\section*{Two contact parameters from a roll-off threshold}

Colloidal silica of diameter $50$ nm sits on a polished copper film under an aqueous rinse. I want the work of adhesion $W$ and the effective contact modulus $E^*$. My data are a pull-off force and the wall shear rate at which the particles start to roll. A second particle size is held back to test the model's size dependence.

\subsection*{Data}

These readings are made for the exercise and rounded as data are.

\begin{itemize}
\item Batch 1, diameter $50$ nm: mean pull-off force $F=1.57$ nN, critical wall shear rate $g=1920$ ms$^{-1}$.
\item Batch 2, diameter $100$ nm: critical wall shear rate $g_2=740$ ms$^{-1}$.
\end{itemize}

Here ms$^{-1}$ means per millisecond. I quote errors as standard deviations of natural logarithms: $s_F=0.05$ for the force, $s_g=0.06$ for each shear rate and $s_R=0.02$ for each batch radius. The errors are independent. The radius error of batch 1 enters both $W$ and $E^*$, because both are computed with the same mean radius. For the rinse I take an assumed viscosity $\eta=1.0$ mPa\,s and an assumed density $\rho=1000$ kg\,m$^{-3}$, both without error.

\subsection*{What the flow does}

Let $R$ be the particle radius and $a$ the radius of its contact disc, with $a\ll R$. Far from the particle the liquid moves parallel to the wall at speed $gz$, where $z$ is the height above the wall. The particle is at rest until threshold, the liquid does not slip on either surface, and inertia is left out. O'Neill's solution of the Stokes equations for a sphere touching a plane then gives a drag $D$ and a torque $T$ about the sphere's centre:
\begin{equation}
D=6\pi f_D\,\eta gR^2,\qquad T=4\pi f_T\,\eta gR^3,
\end{equation}
with $f_D=1.701$ and $f_T=0.944$. Both turn the sphere downstream.

The flow exerts no lift in this limit. Reversing the flow changes the sign of every hydrodynamic force, by linearity. A mirror reflection along the flow direction produces the same reversed flow but leaves the normal force unchanged. The normal force therefore equals its own negative and vanishes.

I take moments about the downstream edge of the contact. To leading order in $a/R$ the drag has lever arm $R$, so the overturning moment is
\begin{equation}
DR+T=k\,\eta gR^3,\qquad k=6\pi f_D+4\pi f_T=43.9.
\end{equation}

\subsection*{What the contact does}

The adhesive attraction has resultant $F$ through the centre of the contact disc. I leave out weight and all other normal forces. As the sphere begins to tip, the wall's reaction moves to the downstream edge, and the attraction resists with moment $Fa$. I keep $a$ at its value for zero external load. Rolling starts when the two moments are equal:
\begin{equation}
g=\frac{Fa}{k\,\eta R^3}.
\end{equation}

The shear data thus contain $a$, which I must connect to $W$ and $E^*$. I use the Derjaguin--Muller--Toporov (DMT) contact: the attraction acts outside the contact disc, and the profile inside it is that of Hertz. Let $\sigma(h)$ be the attraction per area at gap $h$. Near the contact $h=r^2/(2R)$ at distance $r$ from the axis, so $r\,dr=R\,dh$ and
\begin{equation}
F=\int_0^\infty 2\pi r\,\sigma\,dr=2\pi R\int_0^\infty\sigma\,dh=2\pi RW.
\end{equation}
This attraction presses the sphere onto the wall. The Hertz pressure is $p(r)=(2E^*a/\pi R)\sqrt{1-r^2/a^2}$, and its integral over the disc must balance $F$:
\begin{equation}
\frac{4E^*a^3}{3R}=2\pi RW
\quad\Longrightarrow\quad
a=\left(\frac{3\pi WR^2}{2E^*}\right)^{1/3}.
\end{equation}
The modulus is defined by $1/E^*=(1-\nu_1^2)/E_1+(1-\nu_2^2)/E_2$, with Young's moduli $E_i$ and Poisson ratios $\nu_i$ of the two isotropic elastic bodies.

Putting $F$ and $a$ into the threshold gives the forward model,
\begin{equation}
g=\frac{2\pi W^{4/3}}{k\,\eta}\left(\frac{3\pi}{2E^*}\right)^{1/3}R^{-4/3}.
\end{equation}
The force contributes $R$, the contact radius $R^{2/3}$ and the flow moment $R^{-3}$. At fixed $W$, $E^*$ and $\eta$, smaller particles need a higher shear rate.

\subsection*{Running it backwards}

The shear threshold alone fixes the combination $W^{4/3}E^{*-1/3}$. The pull-off force separates its two factors. I proceed in three steps:
\begin{equation}
W=\frac{F}{2\pi R},\qquad
a=\frac{k\,\eta gR^3}{F},\qquad
E^*=\frac{3FR}{4a^3}=\frac{3F^4}{4(k\,\eta g)^3R^8}.
\end{equation}
With the batch 1 readings, $R=25$ nm and
\begin{equation}
W=9.99\ \mathrm{mJ\,m^{-2}},\qquad
a=0.839\ \mathrm{nm},\qquad
E^*=49.8\ \mathrm{GPa}.
\end{equation}
These are parameters of the exercise's contact, not measured properties of silica or copper.

I can now check the premises against the inferred values. The ratio $a/R$ is $0.034$. The particle Reynolds number $\rho gR^2/\eta$ is below one hundredth for both batches. For the contact model I form the Tabor parameter with an assumed range of attraction $z_0=0.3$ nm:
\begin{equation}
\mu_T=\left(\frac{RW^2}{E^{*2}z_0^3}\right)^{1/3}=0.033.
\end{equation}
The DMT contact is the limit $\mu_T\ll1$, and the value lies below one tenth.

Sliding is the competing motion. If the contact obeys Coulomb friction with normal load $F$, it holds against sliding up to a tangential force $\mu_sF$, where $\mu_s$ is the static friction coefficient. At the rolling threshold
\begin{equation}
\frac{D}{F}=\frac{6\pi f_D}{k}\,\frac{a}{R}=0.025.
\end{equation}
Rolling therefore comes first if $\mu_s$ exceeds this number.

\subsection*{How the errors carry through}

The inversion is a product of powers, so its logarithm is linear in the logarithms of the data. Writing $\delta$ for a deviation, I get
\begin{equation}
\begin{pmatrix}\delta\ln W\\ \delta\ln E^*\end{pmatrix}
=
\begin{pmatrix}1&0&-1\\4&-3&-8\end{pmatrix}
\begin{pmatrix}\delta\ln F\\ \delta\ln g\\ \delta\ln R\end{pmatrix}.
\end{equation}
No expansion in small errors was needed. With independent data errors the variances and the covariance are
\begin{align}
s_W^2&=s_F^2+s_R^2,\\
s_E^2&=16s_F^2+9s_g^2+64s_R^2,\\
c_{WE}&=4s_F^2+8s_R^2.
\end{align}
The numbers are $s_W=0.054$ and $s_E=0.31$. One standard deviation in the logarithm takes $E^*$ from $36$ to $68$ GPa, and $W$ from $9.47$ to $10.5$ mJ\,m$^{-2}$.

The modulus suffers because it varies as the inverse cube of the inferred lever arm $a$, which triples the error of $\ln a$. Its variance comes to $41$ per cent from the force, $33$ per cent from the shear rate and $26$ per cent from the radius. The radius has the smallest input error of the three, yet its eighth power gives it a large share. Halving $s_F$ would lower $s_E$ to $0.26$.

The assumed viscosity enters as $E^*\propto\eta^{-3}$. If the true viscosity is larger by a factor $q$, the inferred modulus must be divided by $q^3$, while $W$ stays as it is.

\subsection*{The errors are tied together}

The correlation coefficient of $\ln W$ and $\ln E^*$ is $c_{WE}/(s_Ws_E)=0.78$. A force reading that is too high raises both parameters. This matters as soon as I use them to predict another threshold. From the forward model, at a given new radius,
\begin{equation}
\delta\ln g_{\rm pred}=\tfrac43\,\delta\ln W-\tfrac13\,\delta\ln E^*
=\delta\ln g+\tfrac43\,\delta\ln R.
\end{equation}
The force error has cancelled. The predicted logarithm has standard deviation
\begin{equation}
s_{\rm pred}=\sqrt{s_g^2+\tfrac{16}{9}s_R^2}=0.066.
\end{equation}
Had I dropped the covariance and combined $s_W$ and $s_E$ as if independent, I would have obtained $0.13$. The poorly known modulus thus does not spoil the prediction, provided its correlation with $W$ is kept.

\subsection*{The second batch as a test}

Batch 2 has not entered the inversion. With the same $W$, $E^*$ and $\eta$ the model predicts
\begin{equation}
g_{2,\rm pred}=g\left(\frac{R}{R_2}\right)^{4/3}=762\ \mathrm{ms^{-1}},
\end{equation}
against the reading of $740$ ms$^{-1}$. I compare them through a logarithmic residual. For a general law $g\propto R^{-m}$ it is
\begin{equation}
\Delta_m=\ln\frac{g_2}{g}+m\ln\frac{R_2}{R},\qquad
s_m^2=2s_g^2+2m^2s_R^2,
\end{equation}
where the factors 2 count the two independent shear readings and the two independent radii.

For $m=4/3$ I find $\Delta_m=-0.029$ with $s_m=0.093$, so the residual lies within one standard deviation. As a rival I take a contact radius that does not depend on $R$, with $F\propto R$ kept. The threshold formula then gives $m=2$, for which $\Delta_m=0.43$ and $s_m=0.10$. That residual exceeds four standard deviations. The two batches therefore support the DMT size dependence over a fixed contact radius.

Which size law leads from the batch 1 threshold to the batch 2 reading? The plot shows the critical wall shear rate against particle diameter for both laws, each drawn through the batch 1 reading, with $W$ and $\eta$ held fixed, and also $E^*$ for $m=4/3$ or $a$ for $m=2$. At 100 nm the reading lies close to the DMT line and well above the line for a fixed contact radius, which has fallen to 480 ms$^{-1}$ there.

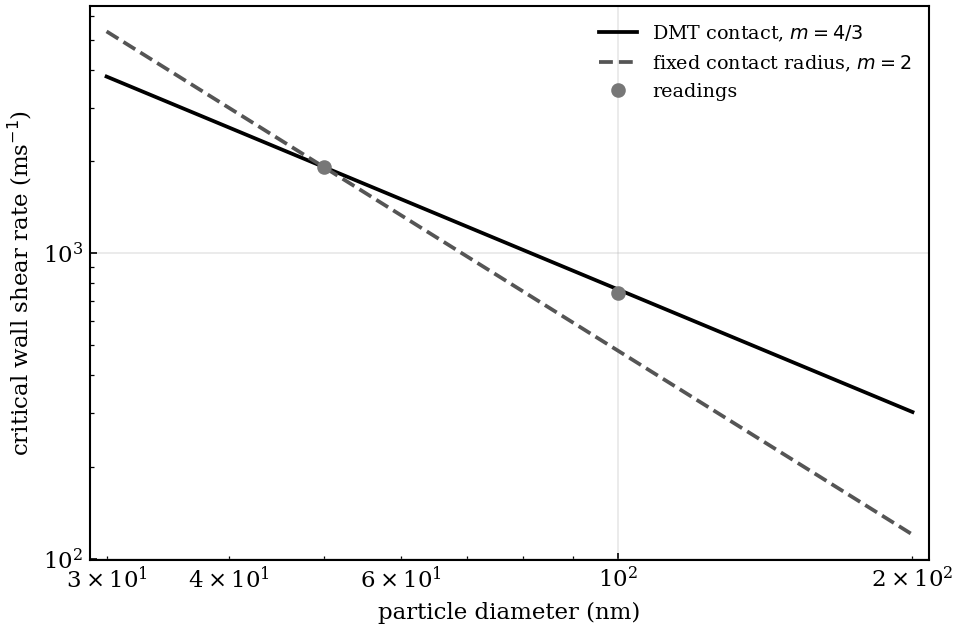

The pair of readings tests the exponent, while the pull-off force supplies the separate values of $W$ and $E^*$. For batch 1 the threshold corresponds to an undisturbed wall shear stress $\eta g=1.92$ kPa. For batch 2 the measured threshold corresponds to $0.740$ kPa.